Appendix. Kelvin humidity limit for capillary-free release

Premises

Two rigid, unbounded walls at z = ±g/2 enclose a gap open to a single-component ideal vapour at temperature T and humidity h = p/p_sat ≤ 1. The liquid is incompressible, has molar volume V_m and contains no dissolved HF. Interfaces are sharp, the surface tension γ is constant, contact lines move freely and gravity is omitted. Wetting a wall lowers its free energy per area by γ cos θ (Young's relation), with 0 ≤ θ < π/2.

Equal chemical potentials fix the liquid pressure p_l through V_m(p_l − p_sat) = RT ln h, where R is the gas constant. Replacing vapour by liquid therefore costs a grand potential per volume

Δp = p − p_l = −(RT/V_m)[ln h + δ(1 − h)],  (1)

with δ = p_sat V_m/(RT). We take δ < 1, so Δp falls as h rises.

Two-site model

Divide the gap into two layers of thickness g/2, each empty (sᵢ = 0) or full (sᵢ = 1). Relative to the empty gap, the grand potential per wall area is

ω = (gΔp/2 − γ cos θ)(s₁ + s₂) + γ(s₁ − s₂)².

The four states have

ω₀₀ = 0,  ω₁₁ = gΔp − 2γ cos θ,  ω₁₀ = ω₀₁ = ω₁₁/2 + γ.

The half-filled states lie γ above the mean of the other two, so neither is the minimum. The gap thus switches from empty to full at Δp* = 2γ cos θ/g. By (1), the corresponding humidity h* obeys ln h* + δ(1 − h*) = ln h_K, where

h_K = exp[−2γV_m cos θ/(gRT)].  (2)

Hence h_K exp(−δ) < h* < h_K, and h* tends to the Kelvin value (2) as δ → 0.

Numbers

To model water between silicon surfaces, take g = 5 nm and T = 300 K. Assume γ = 0.07 N/m, V_m = 18 cm³/mol, p_sat = 3.5 kPa and two wettabilities:

cos θ = 1:  Δp* = 28 MPa,  h_K = 0.817
cos θ = 0.5:  Δp* = 14 MPa,  h_K = 0.904

The relative difference between h* and h_K is below δ = 2.5 × 10⁻⁵. At h = 0.85 the model gives ω₁₁ = −0.0274 J/m² and 0.0426 J/m², respectively: the first gap fills and the second stays empty.

Equation (2) sets the humidity limit for any gap width, and the plot shows h_K against g for both wettabilities at T = 300 K, with γ and V_m as above. To within the relative difference δ, a gap fills above its curve and stays empty below it, so narrower gaps and better-wetted walls need drier vapour. The marked lines g = 5 nm and h = 0.85 cross between the curves, above the limit for cos θ = 1 and below that for cos θ = 0.5.

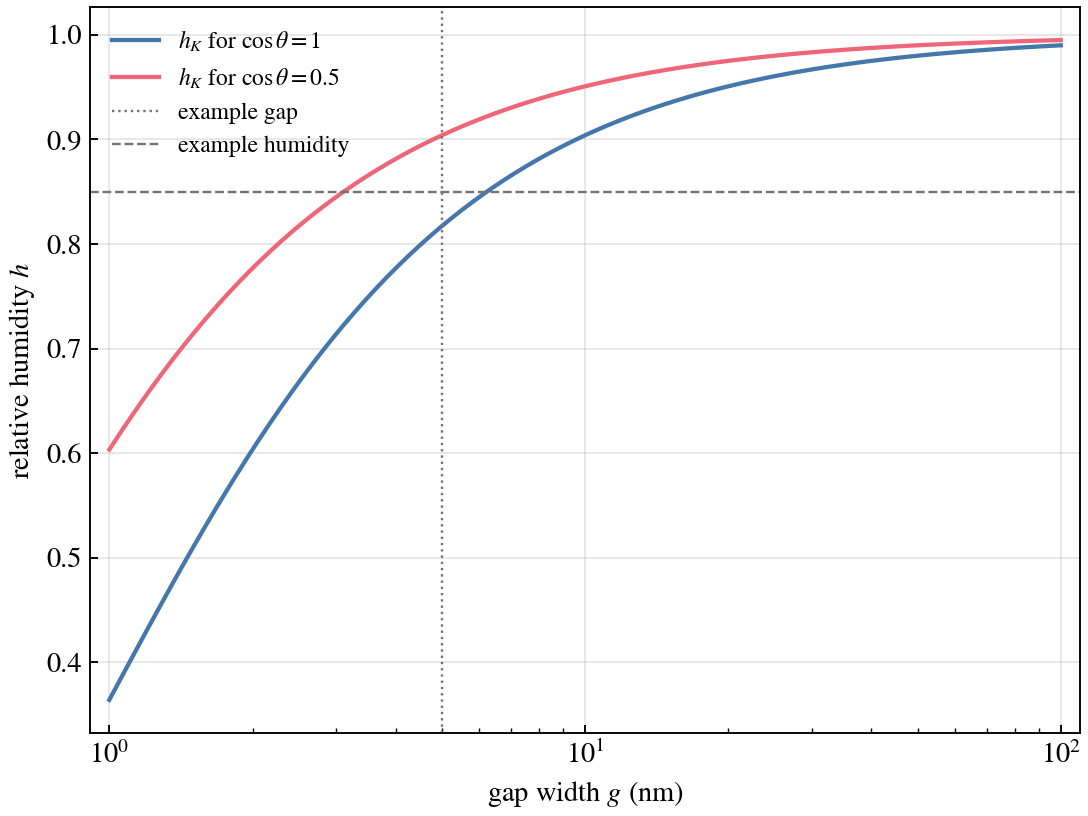

Comparison with arbitrary shapes

A bounded liquid body of volume V, wetted wall area A_w and free surface area A has the grand potential

Ω = VΔp − γA_w cos θ + γA.

Let n_z be the z component of the outward unit normal on the free surface. The divergence theorem, applied to the field (0, 0, 2z/g), gives

A_w = (2/g)(V − ∫z n_z dA).

Stretch the body by a factor λ in both directions parallel to the walls. Then V and A_w scale as λ², and dA acquires the factor λ√(1 − n_z² + λ²n_z²). At λ = 1,

dΩ/dλ = 2(Δp − Δp*)V + γ∫[1 + n_z² + 4(z/g)n_z cos θ] dA.  (3)

Since |z| ≤ g/2, the integrand is at least (1 − |n_z|)², and the integral is positive for a bounded body. For h ≤ h* the first term is non-negative too. Every such body then lowers Ω by shrinking, so no bridge is stable or metastable.

For h > h*, ω₁₁ is negative. A cylindrical bridge of radius r has Ω = πr²ω₁₁ + 2πrgγ, which is negative for r > 2γg/|ω₁₁|, so filling is favoured.

The two-site threshold is therefore also the threshold for arbitrary shapes. Under the stated premises, holding the humidity in the gap below h_K exp(−δ) excludes equilibrium capillary bridges.